\section*{Model and statement}

I take a metal film on an insulating disc of radius $R$ and dissolve it anodically, feeding the current in along the whole rim. Current that leaves the film near the centre has first to travel inward through the film, and the ohmic drop along this path is the terminal effect. I want the thickness difference between centre and edge that it leaves behind. I work from four premises.

\begin{enumerate}
\item The film is a conducting sheet. Its local thickness $H(r,t)$ is smooth, positive and axisymmetric. Its resistivity $\rho$ is a constant, and its potential $u(r,t)$ is uniform across the thickness. The sheet conductance is therefore $H/\rho$.
\item The current density leaving the surface, counted positive for dissolution, is $j=u/R_c$, where $u$ is measured from the potential at which no current crosses the surface. The area resistance $R_c$ combines the interface and the electrolyte up to an equipotential counter electrode, and is the same at all places and times. The electrolyte carries no lateral current, and no charge is stored anywhere.
\item The film loses thickness by Faraday's law, $\partial H/\partial t=-\kappa j$, with a constant dissolved volume $\kappa$ per unit charge. The total current $I(t)$ is positive and otherwise arbitrary.
\item The film starts uniform, $H(r,0)=h_0$.
\end{enumerate}

Subscripts $c$ and $e$ on $H$ and $j$ mark the values at the centre and at the edge. I write $h(t)$ for the thickness averaged over the area of the disc, and define the centre residue $D$ and a length $L$ by
\begin{equation}
D=H_c-H_e,\qquad L=\frac{\rho R^2}{4R_c}.
\label{eq:defs}
\end{equation}
Since $\rho$ is a resistance times a length and $R_c$ a resistance times an area, $L$ is indeed a length. By a weak terminal effect I mean $L\ll h$. The claim is that for $L\ll h$ and $D\ll h$ the residue is, to leading order,
\begin{equation}
D\simeq D_0\equiv\frac{\rho R^2}{4R_c}\,\ln\frac{h_0}{h}.
\label{eq:result}
\end{equation}
I derive this first by enclosing the solution of the nonlinear problem between two logarithms, and then by minimising the dissipated power in a basis of Bessel functions.

\section*{Route 1: current balance and two-sided bounds}

\subsection*{The balance on a circle}

All the current that leaves the surface inside a circle of radius $r$ must cross that circle inward through the film. Ohm's law in the sheet and conservation of charge give
\begin{equation}
2\pi r\,\frac{H}{\rho}\,\frac{\partial u}{\partial r}
=\int_0^r j(r',t)\,2\pi r'\,dr'.
\label{eq:balance}
\end{equation}
I substitute $u=R_c\,j$ and change to the area fraction $x=r^2/R^2$, for which $r\,\partial/\partial r=2x\,\partial/\partial x$ and $2\pi r\,dr=\pi R^2dx$. The left side becomes $4\pi x(HR_c/\rho)\,\partial j/\partial x$ and the right side becomes $\pi R^2\int_0^x j\,dx'$. Dividing through,
\begin{equation}
\frac{\partial j}{\partial x}=\frac{L}{H}\,\langle j\rangle_x,
\qquad
\langle j\rangle_x=\frac1x\int_0^x j\,dx'.
\label{eq:slope}
\end{equation}
Here $\langle j\rangle_x$ is the mean current density inside the circle. The thickness $H$ in this equation depends on the whole history of $j$, so the problem is nonlinear. I shall bound the two factors on the right separately, and for that I need to know how $j$ and $H$ are ordered along the radius.

\subsection*{Ordering of the current and of the thickness}

At a fixed time I integrate \eqref{eq:slope} outward from the centre:
\begin{equation}
j(x)=j_c+L\int_0^x\frac{\langle j\rangle_{x'}}{H(x')}\,dx'.
\label{eq:volterra}
\end{equation}
Suppose that $j_c=0$, and let $m(x)$ be the largest value of $|j|$ on $[0,x]$. Then $m(x)\le(L/H_{\min})\int_0^x m\,dx'$, where $H_{\min}>0$ is the smallest thickness on the disc. Gr\"onwall's inequality forces $m=0$, which contradicts $I>0$.

Suppose next that $j_c>0$. As long as $j$ has been positive on the way out from the centre, $\langle j\rangle_x$ is positive and \eqref{eq:slope} makes $j$ rise. It therefore cannot come down to zero, and it rises all the way to the rim. If $j_c<0$, the same argument with the signs reversed makes $j$ negative everywhere, which again contradicts $I>0$. So $j$ is positive and increases with $x$ at every instant.

Premises 3 and 4 give $H(x,t)=h_0-\kappa\int_0^t j(x,t')\,dt'$. The integrand increases with $x$, so $H$ decreases with $x$. Together these two orderings read
\begin{equation}
0<j_c\le\langle j\rangle_x\le j_e,
\qquad
H_e\le H(x)\le H_c .
\label{eq:order}
\end{equation}
This fixes the sign of the effect: the centre is left thicker than the edge.

\subsection*{The two logarithms}

By \eqref{eq:order} the ratio $\langle j\rangle_x/H$ is no smaller than $j_c/H_c$ and no larger than $j_e/H_e$. Equation \eqref{eq:slope} then gives
\begin{equation}
L\,\frac{j_c}{H_c}\le\frac{\partial j}{\partial x}\le L\,\frac{j_e}{H_e}.
\label{eq:slopebounds}
\end{equation}
Neither bound depends on $x$, and the interval of $x$ has unit length, so the same bounds hold for $j_e-j_c$. In particular $(j_e-j_c)/j_e\le L/H_e$, which shows that a small ratio of $L$ to the thickness means a nearly uniform current density.

Now I multiply by $\kappa$ and use Faraday's law three times:
\begin{equation}
\kappa\,(j_e-j_c)=\frac{dD}{dt},\qquad
\frac{\kappa j_c}{H_c}=-\frac{d\ln H_c}{dt},\qquad
\frac{\kappa j_e}{H_e}=-\frac{d\ln H_e}{dt}.
\end{equation}
Each member of the inequality has become a time derivative:
\begin{equation}
-L\,\frac{d\ln H_c}{dt}\le\frac{dD}{dt}\le-L\,\frac{d\ln H_e}{dt}.
\label{eq:rates}
\end{equation}
At $t=0$ I have $D=0$ and $H_c=H_e=h_0$, so integration gives
\begin{equation}
L\ln\frac{h_0}{H_c}\le D\le L\ln\frac{h_0}{H_e}.
\label{eq:bracket}
\end{equation}
The constant $\kappa$ and the current programme $I(t)$ have both dropped out. I have made no expansion, so \eqref{eq:bracket} holds for any $L$ as long as the edge has not cleared. By continuity of the logarithm, $D$ equals $L\ln(h_0/h_*)$ for some thickness $h_*$ between $H_e$ and $H_c$.

\subsection*{Closing the bracket}

The mean thickness $h$ also lies between $H_e$ and $H_c$. Hence $D_0=L\ln(h_0/h)$ lies in the same interval \eqref{eq:bracket} as $D$, and the two differ by no more than the width of that interval:
\begin{equation}
|D-D_0|\le L\ln\frac{H_c}{H_e}
=L\ln\!\left(1+\frac{D}{H_e}\right)\le\frac{LD}{H_e}.
\end{equation}
Since $H_e\ge h-D$, I obtain for $0<D<h$
\begin{equation}
\frac{|D-D_0|}{D}\le\frac{L/h}{1-D/h}.
\label{eq:error}
\end{equation}
For $L\ll h$ and $D\ll h$ the right side is small, and \eqref{eq:result} follows with a bound on its relative error. The argument goes through unchanged if $h$ is read as the centre thickness, the edge thickness or any value between them. The place at which the thickness is taken therefore does not affect the leading order.

The profile comes from the same inequality. Integrating \eqref{eq:slopebounds} from the centre to a general $x$, and then over time, places $H_c-H(x)$ between $x$ times the lower and $x$ times the upper bound in \eqref{eq:bracket}. The area average of $x$ is $1/2$, so to the same order
\begin{equation}
H(r)\simeq h+D_0\left(\frac12-\frac{r^2}{R^2}\right).
\label{eq:profile}
\end{equation}
The residue is a parabolic dome, with the centre $D_0/2$ above the mean and the edge $D_0/2$ below it.

\section*{Route 2: least dissipation and Bessel modes}

\subsection*{The variational problem}

I start again from the premises. Thomson's theorem says that in ohmic conductors fed with a fixed total current, the actual distribution has the least Joule dissipation among all distributions that conserve charge. Premises 1 and 2 make the system ohmic, with the rim and the counter electrode as its terminals. If $K(r)$ is the inward sheet current per unit length of circumference, the power to be minimised is
\begin{equation}
P=\int_0^R\left(R_c\,j^2+\frac{\rho}{H}\,K^2\right)2\pi r\,dr .
\label{eq:power}
\end{equation}
At fixed total current the first term is least when the current is spread evenly. The second is lowered by letting the current leave close to the rim. On this route I assume from the outset that the variation of thickness across the disc is small compared with $h$, and I replace $H$ by $h$ in \eqref{eq:power}.

Let $s=r/R$, let $\beta_1<\beta_2<\dots$ be the positive zeros of the Bessel function $J_1$, and put $g_n=J_0(\beta_n)$. The constant function and the functions $J_0(\beta_n s)$ form a complete orthogonal set on $0\le s\le1$ with weight $s$. I expand
\begin{equation}
j=\bar\jmath+\sum_{n\ge1}j_n\,J_0(\beta_n s),
\qquad \bar\jmath=\frac{I}{\pi R^2}.
\label{eq:jmodes}
\end{equation}
The sheet current that conserves charge and is regular at the centre follows from $\int_0^s s'J_0(\beta s')\,ds'=sJ_1(\beta s)/\beta$:
\begin{equation}
K=R\left[\frac{\bar\jmath\,s}{2}+\sum_{n\ge1}\frac{j_n}{\beta_n}\,J_1(\beta_n s)\right].
\label{eq:Kmodes}
\end{equation}
Every term of the sum vanishes at $s=1$, so $2\pi RK(R)=I$ whatever the amplitudes $j_n$ are. I can therefore vary them freely.

\subsection*{Minimising mode by mode}

The integrals I need are the orthogonality relations and one moment:
\begin{equation}
\int_0^1 J_0(\beta_n s)J_0(\beta_m s)\,s\,ds
=\int_0^1 J_1(\beta_n s)J_1(\beta_m s)\,s\,ds
=\frac{g_n^2}{2}\,\delta_{nm},
\end{equation}
\begin{equation}
\int_0^1 s^2J_1(\beta_n s)\,ds=\frac{J_2(\beta_n)}{\beta_n}=-\frac{g_n}{\beta_n}.
\end{equation}
The last equality uses the recurrence $J_0(z)+J_2(z)=2J_1(z)/z$ at a zero of $J_1$. With these, the two parts of the power contain
\begin{equation}
\int_0^1 j^2s\,ds=\frac{\bar\jmath^{\,2}}{2}+\sum_n\frac{g_n^2j_n^2}{2},
\end{equation}
\begin{equation}
\int_0^1\frac{K^2}{R^2}\,s\,ds=\frac{\bar\jmath^{\,2}}{16}
+\sum_n\frac{g_n^2j_n^2-2\bar\jmath\,g_nj_n}{2\beta_n^2}.
\end{equation}
I use $\rho R^2=4LR_c$ and give each mode its own length $\lambda_n=4L/\beta_n^2$. The power is then
\begin{equation}
\frac{P}{\pi R^2R_c}=\bar\jmath^{\,2}\left(1+\frac{L}{2h}\right)
+\sum_n\left[\left(1+\frac{\lambda_n}{h}\right)g_n^2j_n^2
-\frac{2\lambda_n}{h}\,\bar\jmath\,g_nj_n\right].
\label{eq:Pmodes}
\end{equation}
The modes do not couple, and each contributes a quadratic with a positive leading coefficient. The minimum lies at
\begin{equation}
j_n=\frac{\bar\jmath}{g_n}\,\frac{\lambda_n}{h+\lambda_n}.
\label{eq:jn}
\end{equation}

\subsection*{Growth of the thickness modes}

I expand the thickness in the same set, $H=h+\sum_n\eta_nJ_0(\beta_n s)$. Faraday's law separates into $dh/dt=-\kappa\bar\jmath$ and $d\eta_n/dt=-\kappa j_n$. Dividing the second equation by the first removes the time:
\begin{equation}
\frac{d\eta_n}{dh}=\frac{1}{g_n}\,\frac{\lambda_n}{h+\lambda_n}.
\label{eq:etarate}
\end{equation}
The uniform start means $\eta_n=0$ at $h=h_0$, and so
\begin{equation}
\eta_n=-\frac{\lambda_n}{g_n}\,\ell_n,\qquad
\ell_n=\int_h^{h_0}\frac{dy}{y+\lambda_n}=\ln\frac{h_0+\lambda_n}{h+\lambda_n}.
\label{eq:eta}
\end{equation}
Mode $n$ has the value $1$ at the centre and $g_n$ at the edge, so it adds $\eta_n(1-g_n)$ to the residue. Summing,
\begin{equation}
D=L\sum_{n\ge1}w_n\ell_n,\qquad
w_n=\frac{4}{\beta_n^2}\left(1-\frac{1}{g_n}\right).
\label{eq:Dmodes}
\end{equation}
The first three weights are $0.949$, $-0.190$ and $0.193$. For large $n$ the Bessel asymptotics give $\beta_n\sim(n+\tfrac14)\pi$ and $|g_n|\sim(2/\pi\beta_n)^{1/2}$. Thus $|w_n|$ falls as $n^{-3/2}$ and the sum converges absolutely.

Put $\ell=\ln(h_0/h)$. For $y\ge h$ the integrand in \eqref{eq:eta} lies between $1/y$ and $1/[y(1+\lambda_n/h)]$, and therefore $0\le\ell-\ell_n\le\ell\lambda_n/h$. It follows that
\begin{equation}
\left|\,L\sum_nw_n\ell_n-L\ell\sum_nw_n\right|
\le L\ell\,\frac{4L}{h}\sum_n\frac{|w_n|}{\beta_n^2}.
\label{eq:modeerror}
\end{equation}
The last sum is a finite pure number. For $L\ll h$ I may therefore give all modes the common logarithm $\ell$, and what remains is to find $\sum_nw_n$.

\subsection*{The sum of the weights}

I apply the residue theorem to
\begin{equation}
G(z)=\frac{4\,[J_0(z)-1]}{z^2J_1(z)}.
\end{equation}
The zeros of $J_1$ are real and simple, and $J_1'(\pm\beta_n)=g_n$. So $G$ has simple poles at $z=\pm\beta_n$, each with residue $4(g_n-1)/(\beta_n^2g_n)=w_n$. Near the origin $J_0-1\simeq-z^2/4$ and $J_1\simeq z/2$, so $G\simeq-2/z$ and the residue there is $-2$.

I integrate round the circles $|z|=(N+\tfrac34)\pi$, which for large integer $N$ pass midway between the zeros. On them the asymptotic forms make $J_0/J_1$ bounded and $1/J_1=O(|z|^{1/2})$. Hence $G=O(|z|^{-3/2})$, and the contour integral tends to zero as $N\to\infty$. The residues must then add up to zero:
\begin{equation}
2\sum_{n\ge1}w_n-2=0,\qquad\text{that is,}\qquad\sum_{n\ge1}w_n=1 .
\label{eq:sumrule}
\end{equation}
With \eqref{eq:Dmodes} and \eqref{eq:modeerror} this gives
\begin{equation}
D\simeq L\ell=\frac{\rho R^2}{4R_c}\,\ln\frac{h_0}{h},
\end{equation}
which is \eqref{eq:result} again.

\section*{Both routes on one case}

I take a wafer of diameter 300~mm whose film is thinned from $h_0=1000$~nm to a mean thickness $h=300$~nm. To stand for a copper film in a resistive electrolyte I use a model with an assumed resistivity $\rho=20~\Omega\,\mathrm{nm}$ and an assumed area resistance $R_c=100~\Omega\,\mathrm{cm}^2$. The numbers that follow belong to this model.

Equations \eqref{eq:defs} and \eqref{eq:result} give $L=11.25$~nm, $\ell=1.204$ and
\begin{equation}
D_0=13.54~\mathrm{nm}.
\end{equation}
The two small parameters are $L/h=0.0375$ and $D_0/h=0.0451$. Both grow as the film thins, so these are their largest values during the run. Each halving of the thickness adds the same amount to $D_0$, namely $L\ln2=7.80$~nm.

To turn the bracket of route 1 into numbers I must eliminate $H_c$ and $H_e$. Since $H_c\le h+D$, the lower bound in \eqref{eq:bracket} implies $D\ge L\ln[h_0/(h+D)]$. The left side rises with $D$ and the right side falls, so $D$ is at least the value $D_-$ at which they are equal.

The upper bound implies $h\le H_e+D\le f(H_e)$, with $f(y)=y+L\ln(h_0/y)$. This function has its minimum $f(L)=61.7$~nm at $y=L$, below every mean thickness reached in the run. The edge thickness starts at $h_0$ and changes continuously, so it cannot have passed through $L$. For $y>L$ the function rises, and hence $H_e\ge y_*$, where $y_*$ is the root of $f(y_*)=h$ on this branch. Then $D\le L\ln(h_0/y_*)=h-y_*\equiv D_+$. Solving the two equations, I find
\begin{equation}
D_-=13.07~\mathrm{nm}\;\le\;D\;\le\;D_+=14.09~\mathrm{nm}.
\end{equation}

For route 2 I keep the separate logarithms and use \eqref{eq:sumrule} to write \eqref{eq:Dmodes} as $D=D_0-L\sum_nw_n(\ell-\ell_n)$, whose terms fall as $n^{-7/2}$. Six terms give $D=13.47$~nm. This lies inside the bracket and is 0.54 per cent below $D_0$.

The bracket closes on $D_0$ from both sides as $R_c$ rises and $L/h$ falls. The figure shows this through the relative departures of $D_+$, $D_-$ and the six-term sum from $D_0$, for the same wafer and resistivity and with $h_0=1000$ nm and $h=300$ nm held fixed. Over the whole range the sum of route 2 stays inside the bracket of route 1, a little below $D_0$ and much closer to it than either bound.

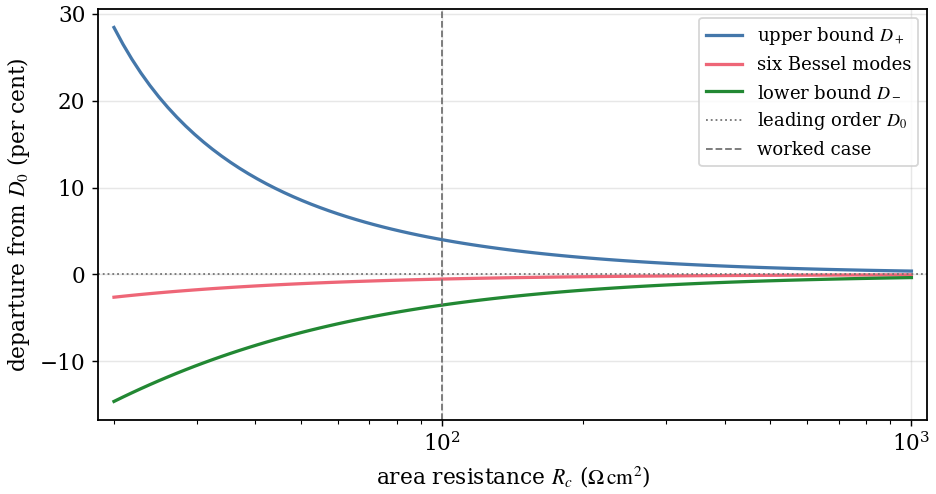

The upper bound also sizes the electrolyte for a given tolerance. If I stop when the edge reaches 300~nm and require $D\le D_{\max}=5$~nm, then by \eqref{eq:bracket} it is sufficient that
\begin{equation}
R_c\ge\frac{\rho R^2}{4D_{\max}}\,\ln\frac{h_0}{H_e}=271~\Omega\,\mathrm{cm}^2 .
\end{equation}
Lowering the current does not change this requirement, because $I(t)$ does not appear in the bound.

\section*{What each route assumes}

\paragraph{Common ground.}
Both routes rest on the four premises and on conservation of charge. The linear surface law makes the shape of the current distribution independent of its magnitude. Together with a constant $\kappa$, this lets the amount removed take the place of time. The axisymmetric disc fed along its whole rim sets the factor $1/4$, which arises in route 1 from the change to the area fraction and in route 2 from the sum of the weights. Neither route uses a result of the other.

\paragraph{Route 1.}
I used the positive current and the uniform start to order $j$ and $H$ along the radius, and I needed $H_e>0$ to divide by the thickness. I used the constancy of $L$ to integrate \eqref{eq:rates}. The feedback of the uneven thickness on the film resistance is retained in full, and the bracket \eqref{eq:bracket} needs no small parameter. The conditions $L\ll h$ and $D\ll h$ enter at the last step, where they make the right side of \eqref{eq:error} small. If $h$ is read as the edge thickness, the relative error is at most $L/H_e$ and the condition on $D$ is not needed.

\paragraph{Route 2.}
I used Thomson's theorem, the completeness of the Bessel set and the residue theorem, and I made two separate approximations. The first, $H\to h$ in the dissipation, requires the thickness variation to be small compared with $h$ throughout the run, and it is what decouples the modes. The second, $\ell_n\to\ell$, requires $L\ll h$, and \eqref{eq:modeerror} bounds its effect. Within this route the first approximation is a premise; the bound on the total error of the final formula comes from \eqref{eq:error}.

Route 2 makes no use of the radial ordering, and its rate equation \eqref{eq:etarate} does not contain the amplitudes $\eta_n$. An initial unevenness that is small compared with $h$ is therefore carried along unchanged, and its centre-to-edge difference $D_{\mathrm{in}}$ adds to the residue. Equation \eqref{eq:etarate} also holds instant by instant if $\rho$ or $R_c$ changes with the mean thickness while staying uniform over the disc. Provided that $L(y)\ll y$ at each mean thickness $y$ passed, the same sum of weights then gives
\begin{equation}
D\simeq D_{\mathrm{in}}+\int_h^{h_0}L(y)\,\frac{dy}{y}.
\end{equation}
The factor $1/y$ comes from the sheet resistance of the thinning film, and for a uniform start and a constant ratio $\rho/R_c$ it integrates to the logarithm in \eqref{eq:result}.